Dear colleague,

The response of a two-level system to a uniformly rotating field depends on one dimensionless rate and one dimensionless time, and a smooth start of the rotation adds a third parameter. I derive below the small and large limits of each, locate the crossovers, and put in numbers for a spin.

1. The iterated frames

Take an isolated two-level system obeying iħψ₀′ = H₀ψ₀, where a prime denotes a time derivative and

H₀ = (D₀/2)(σ_z cos θ₀ + σ_x sin θ₀).

The σ are the Pauli matrices, D₀(t) > 0 is the gap, and θ₀(t) is the angle of the field in the xz plane, measured from z toward x. Both functions are smooth. Suppose that Hₖ has this form, with gap Dₖ and angle θₖ, and put ψₖ = Uₖψₖ₊₁ with

Uₖ = exp(−iθₖσ_y/2) exp(iπσ_z/4).

The first factor diagonalises Hₖ, and its time dependence adds the term −ħθₖ′σ_y/2. The second factor is constant and turns −σ_y into σ_x. Hence

Hₖ₊₁ = Uₖ†HₖUₖ − iħUₖ†Uₖ′ = (Dₖ/2)σ_z + (ħθₖ′/2)σ_x.   (1)

This is again a field in the xz plane, with

Dₖ₊₁ = √(Dₖ² + (ħθₖ′)²),   tan θₖ₊₁ = ħθₖ′/Dₖ,   (2)

where we choose |θₖ₊₁| < π/2. The two components of ψₖ₊₁ are the amplitudes on the upper and lower eigenstates of Hₖ, and Vₖ = ħθₖ′/2 is the residual coupling between those states.

2. What each step gains

Give your protocol a fixed shape and a variable duration τ: θ₀ = F(s) and D₀ = E G(s), with s = t/τ in a fixed finite closed interval. Here E is the smallest gap, so G ≥ 1. In the variable s the Schrödinger equation contains the single parameter ε = ħ/(Eτ), and (2) becomes

tan θₖ₊₁ = ε (E/Dₖ) dθₖ/ds.

Since Dₖ ≥ D₀ ≥ E, the factor E/Dₖ and its s derivatives stay bounded as ε → 0. Each step therefore multiplies the angle and its s derivatives by one more power of ε. By induction, at fixed k,

θₖ = O(εᵏ),   Vₖ/E = O(εᵏ⁺¹),   (Dₖ₊₁ − Dₖ)/E = O(ε²ᵏ⁺²).   (3)

The last estimate follows by expanding the square root in (2). For the first step, write the levels of H₁ as ±D₁/2 = ±(D₀/2 + δ). For ħ|θ₀′| < D₀ the expansion gives

δ = (ħθ₀′)²/(4D₀) − (ħθ₀′)⁴/(16D₀³) + ….   (4)

The levels move apart for either sense of rotation.

3. Uniform rotation and its two parameters

Now hold D₀ constant and let θ₀ = ωt with ω > 0. The four quantities D₀, ħ, ω and t involve two independent dimensions, energy and time. By Buckingham's theorem a probability is then a function of two dimensionless groups, for which I take

r = ħω/D₀,   u = D₀t/ħ.

The angle swept is their product, Θ = ωt = ru. Equation (2) gives

D₁ = D₀√(1 + r²),   tan θ₁ = r.

Both are constant, so V₁ = 0 and the iteration ends after one step, whatever the value of r. The Hamiltonian H₁ is independent of time, H₂ = (D₁/2)σ_z is its diagonal form, and later steps leave the gap at D₁. The propagator of ψ₁ is

exp(−iH₁t/ħ) = cos(D₁t/2ħ) − i(σ_z cos θ₁ + σ_x sin θ₁) sin(D₁t/2ħ).

Prepare the lower eigenstate of H₀ at t = 0, and let P be the probability of finding the instantaneous upper eigenstate of H₀ at time t. The off-diagonal element of the propagator gives

P = A sin²(D₁t/2ħ),   A = sin²θ₁ = r²/(1 + r²).   (5)

You can thus read both quantities of the first frame from one record of P: its frequency is D₁/h, with h = 2πħ, and its height fixes θ₁.

4. Slow and fast rotation

The shift is δ = (D₀/2)(√(1 + r²) − 1). For slow rotation, r < 1,

δ = (D₀r²/4)(1 − r²/4 + …),   A = r²(1 − r² + …).

For fast rotation, r > 1,

δ = (ħω/2)(1 − 1/r + 1/(2r²) + …),   A = 1 − 1/r² + ….

At fixed gap the shift grows first as ω² and then as ω. At fixed ω it falls from ħω/2 at vanishing gap to ħ²ω²/(4D₀) at large gap.

The crossover lies at r = 1, where θ₁ = π/4 and A = 1/2. The square root has branch points, and A has poles, at r = ±i, so this same value separates the regions in which the series in r and in 1/r converge.

The bend around r = 1 takes the shift from slope 2 to slope 1 in the logarithmic plot of δ/D₀ against r at fixed gap. You can see the exact curve leave the slow limit r²/4 and approach the fast limit r/2, staying below both at every rate.

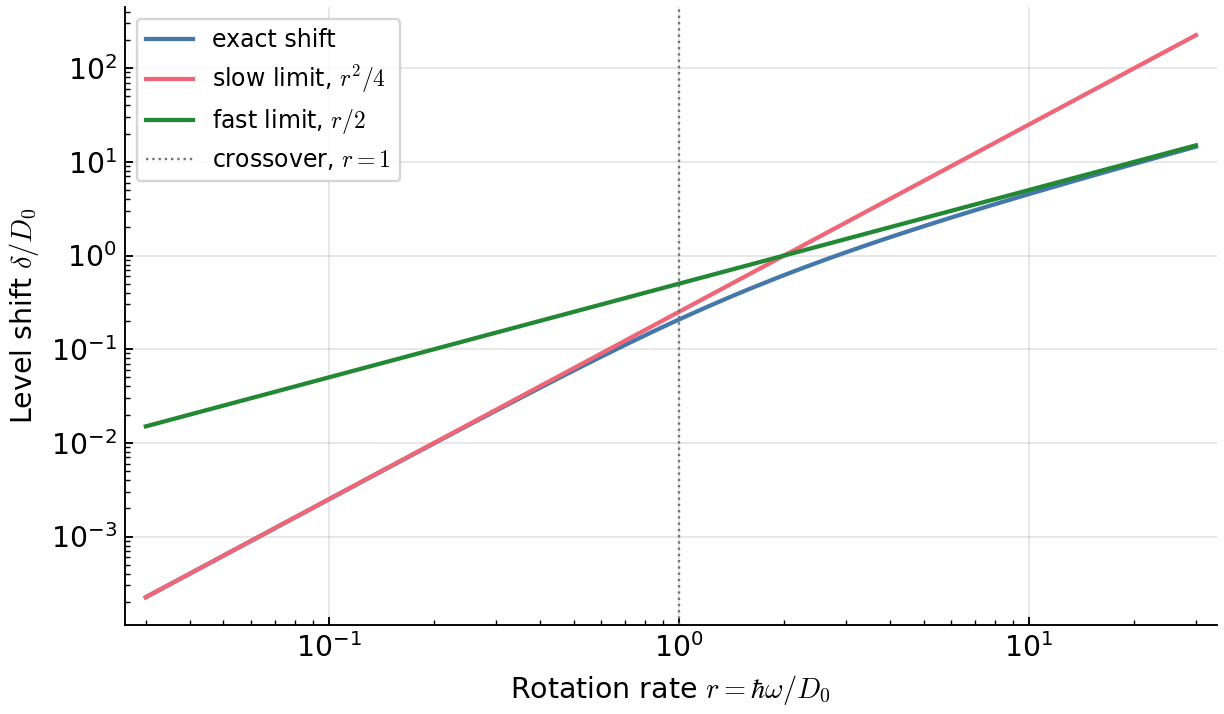

To set a tolerance, call the leading term of (4) δ_L = D₀r²/4. Rationalising the square root in δ gives

δ_L/δ = (1 + √(1 + r²))/2.

The leading term therefore overestimates the shift, by a fraction that reaches η at r = 2√(η(1 + η)). For η = 0.01 this limit is r = 0.201.

5. Short and long times

The phase of the oscillation is D₁t/ħ = √(u² + Θ²). When it is small, (5) gives

P = (Θ²/4)[1 − (u² + Θ²)/12 + …].

The leading term contains no gap: the state has not yet moved, while the measuring basis has turned through Θ. The quadratic growth gives way to oscillation on the scale ħ/D₁, and the first maximum comes at

t_max = πħ/D₁.

This time is (πħ/D₀)(1 − r²/2 + …) for slow rotation and (π/ω)(1 − 1/(2r²) + …) for fast rotation. At later times P stays between 0 and A, and its mean over a period is A/2.

Slow rotation has a second, longer time scale. The shift adds 2δt/ħ to the unperturbed phase u, and this addition reaches one radian at

t_φ = ħ/(2δ) = (2ħ/(D₀r²))(1 + r²/4 + …).

By then the field has made

N_φ = ωt_φ/(2π) = (1 + √(1 + r²))/(2πr)

turns, which approaches 1/(πr) for small r. The lowest-order form P ≈ r² sin²(u/2), with the same D₀ and ω, has a height 1 + r² times that of (5) and a phase that lags by t/t_φ radians. It therefore reproduces both the height and the phase of the oscillation when r ≪ 1 and t ≪ t_φ. However small r is, that form slips out of phase with (5) on the time t_φ.

6. A turn through a fixed angle

If you fix Θ and vary the speed, (5) reads

P = [r²/(1 + r²)] sin²[(Θ/2)√(1 + 1/r²)].

For r → ∞,

P = sin²(Θ/2) + [(Θ/4) sin Θ − sin²(Θ/2)]/r² + O(1/r⁴).

The first term is the squared overlap of the unmoved state with the final upper eigenstate. For a reversal of the field, Θ = π, the expansion becomes P = 1 − 1/r² + ….

For r → 0 the probability oscillates under the envelope A ≈ r². It vanishes whenever the argument of the sine is mπ, that is, at

r = Θ/√(4π²m² − Θ²),

with m an integer larger than Θ/(2π). The fastest uniform reversal that leaves the upper state empty has m = 1 and r = 1/√3, and it lasts √3 πħ/D₀.

7. Abrupt and gradual starts

The oscillation in (5) arises because the prepared state is a superposition of the eigenstates of H₁. Its weight on the upper one is

Q₀ = sin²(θ₁/2) = (1 − 1/√(1 + r²))/2.

This equals r²/4 − 3r⁴/16 + … for slow rotation and 1/2 − 1/(2r) + … for fast rotation. If you prepared the lower eigenstate of H₁ instead, P would be constant and equal to Q₀.

To pass between these two cases, keep D₀ constant and start the rotation over a time T:

θ₀′ = (ω/2)[1 + tanh(t/T)].

The third dimensionless group is q = πD₀T/(2ħ). Let the system begin in the lower state at t → −∞, where θ₁ vanishes, and let Q be the final population of the upper eigenstate of H₁. Call the amplitudes on the upper and lower eigenstates of H₁, with their dynamical phases removed, a and b. Equation (1) with k = 1 gives

a′ = −(i/2)θ₁′ exp(iφ) b,   φ′ = D₁/ħ.

Work to first order in r at fixed q. Then b = 1, φ = D₀t/ħ up to a constant, and θ₁ = (r/2)[1 + tanh(t/T)]. With v = t/T,

|a(∞)| = (r/4)|J|,   J = ∫ sech²v exp(2iqv/π) dv,

taken over the real line. Shifting the path by iπ multiplies J by exp(−2q). Between the two paths lies a double pole at v = iπ/2, with residue −(2iq/π)exp(−q). The residue theorem gives J[1 − exp(−2q)] = 4q exp(−q), so J = 2q/sinh q and

Q = (r²/4)(q/sinh q)² + O(r⁴).   (6)

The remainder is even in r because conjugating H₁ with σ_z reverses the sign of r and leaves Q unchanged. The term of order r² has the limits

Q ≈ (r²/4)(1 − q²/3 + …) for q ≪ 1,

Q ≈ r²q² exp(−2q)[1 + 2 exp(−2q) + …] for q ≫ 1,

both taken after the limit of small r. The first recovers the leading term of Q₀, and the second is exponentially small in T. I place the crossover where (q/sinh q)² = 1/2, which is at q = 1.49.

After the ramp, the amplitude on the upper eigenstate of H₀ is a sum of two terms, of moduli √(1 − Q) sin(θ₁/2) and √Q cos(θ₁/2), whose relative phase advances at the rate D₁/ħ. Your signal P therefore swings from peak to trough by

W = 2 sin θ₁ √(Q(1 − Q)) ≈ r²q/sinh q,

where the last form is the leading order in r. A gradual start suppresses the oscillation and leaves the constant part Q₀.

8. Small and large frame number

During the ramp θ₁ varies, and the iteration continues. To first order in r, (2) reduces to Dₖ = D₀ and θₖ₊₁ = (ħ/D₀)θₖ′, so θₖ is proportional to derivative number k − 1 of tanh v. Use the partial fractions tanh v = Σ 1/(v − iπn/2), summed over odd n with n and −n paired. Differentiating at the midpoint t = 0 gives, for even k ≥ 2,

|θₖ(0)| = (2r/π) Lₖ (k − 1)!/qᵏ⁻¹,   Lₖ = 1 + 3⁻ᵏ + 5⁻ᵏ + ….   (7)

Since Lₖ tends to 1, two further steps multiply the angle by about k(k + 1)/q². For large q the angles thus fall until k ≈ q and grow beyond it. The gain of one power per step in (3), a statement at fixed k, is offset here by a factorial. Stirling's formula puts the smallest value of (7) at about r√(8q/π) exp(−q), which has the same exponential as √Q.

9. Numbers for a spin

Take a model electron spin in a semiconductor quantum dot, with an assumed isotropic g factor of 2 and no relaxation or dephasing. In a rotating field of magnitude B = 1 mT its gap is D₀ = gμ_B B, where μ_B is the Bohr magneton. All the values below belong to this model. The crossover r = 1 lies at a rotation frequency ν = ω/(2π) equal to D₀/h = 28.0 MHz.

ν (MHz) | r | δ/h (MHz) | δ_L/h (MHz) | A | t_max (ns)
0.3 | 0.0107 | 8.04 × 10⁻⁴ | 8.04 × 10⁻⁴ | 1.15 × 10⁻⁴ | 17.9
3 | 0.107 | 0.0801 | 0.0804 | 0.0114 | 17.8
30 | 1.07 | 6.52 | 8.04 | 0.535 | 12.2
300 | 10.7 | 137 | 804 | 0.991 | 1.66

The leading shift meets the tolerance η = 0.01 up to ν = 5.63 MHz, which covers the first two rows. The fastest uniform reversal with P = 0 needs ν = 16.2 MHz and takes 30.9 ns.

Choose ν = 3 MHz as your working point. After an abrupt start P oscillates at 28.15 MHz, against the unperturbed 27.99 MHz. The difference builds up one radian in t_φ = 993 ns, or 2.98 turns. The swing is A = 0.0114, and Q₀ = 0.00285.

The crossover between abrupt and gradual starts lies at T = 5.40 ns. To leading order in r, a ramp with T = 2 ns has q = 0.553, Q = 0.00260 and W = 0.0109. A ramp with T = 20 ns has q = 5.53, Q = 5.57 × 10⁻⁶ and W = 5.06 × 10⁻⁴. For this longer ramp, (7) gives midpoint angles of 0.0152, 0.00246, 0.00159 and 0.00219 rad for k = 2, 4, 6 and 8, the smallest being at k = 6.

To carry these values over to another field strength, multiply B and ν by a common factor and divide t and T by it. The groups r, u and q are then unchanged, and so is each probability, while the gaps and shifts are multiplied by that factor.

With best regards